# How much pair probability does exchange move?

Place two electrons in the two lowest levels of a one-dimensional box of length $L$, one in each. In a single determinant of unperturbed box functions, equal spins have a lower interaction energy than opposite spins. The pair interaction is a smooth model, not the Coulomb one: $g(d)=10\,e_0\cos(\pi d/L)$, with $e_0=\hbar^2/(mL^2)$. It falls steadily with the distance $d$ and changes sign at the dotted line. Dividing the yellow curve by $g$ leaves $q(d)$, the pair probability density for opposite spins minus that for equal spins.

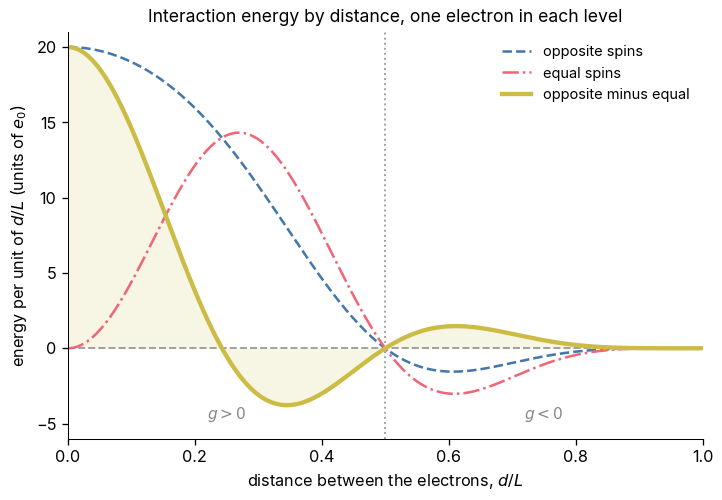

## Three readings

Let $s$ be the value of $d/L$ where the yellow curve first crosses zero. Its second zero, on the dotted line, belongs to $g$. To the right of that line the curve is positive because $g$ and $q$ are both negative. So $q$ changes sign only once, at $s$, and the probability that equal spins lose at short range is

$$Q=\int_0^s q\,\mathrm d(d/L).$$

Read $s$ from the axis, then the yellow curve at $d=0$ and halfway to $s$. The two heights are 20 and about 12.5, where $g/e_0$ is 10 and 9.3. Simpson's rule, with $q(s)=0$, gives

$$Q\approx\frac{s}{6}\left(\frac{20}{10}+4\cdot\frac{12.5}{9.3}\right)\approx0.295\pm0.010.$$

The error assumes $\pm0.5$ on the middle height and $\pm0.005$ on $s$, added in quadrature. Antisymmetry thus moves about three tenths of the whole pair distribution from separations below $sL$ to separations above it.

## Why the lowering exists

Both pair distributions are normalized, so $q$ integrates to zero over the box. A constant interaction would therefore give no exchange energy, however strong it was. For the same reason, a constant can be subtracted from $g$ without changing the exchange integral:

$$K=\int_0^1 g\,q\,\mathrm d(d/L)=\int_0^1\left[g(d)-g(sL)\right]q\,\mathrm d(d/L)>0.$$

The bracket and $q$ change sign at the same place, so their product is never negative. The negative yellow lobe cannot reverse this result. For these two levels, any finite interaction that decreases steadily with distance favours equal spins.

The full signed area under the yellow curve is $K=2.50\,e_0$. Dividing by the probability moved gives

$$\frac{K}{Q}\approx(8.5\pm0.3)\,e_0,$$

which is the difference between the mean of $g$ where probability is removed and its mean where that probability reappears, each weighted by $|q|$.

The opposite-spin determinant is an equal mixture of singlet and triplet, and its interaction energy is their average. The singlet–triplet separation within this pair of levels is therefore $2K=5.00\,e_0$, and the probability moved between those two spin states is $2Q\approx0.59\pm0.02$.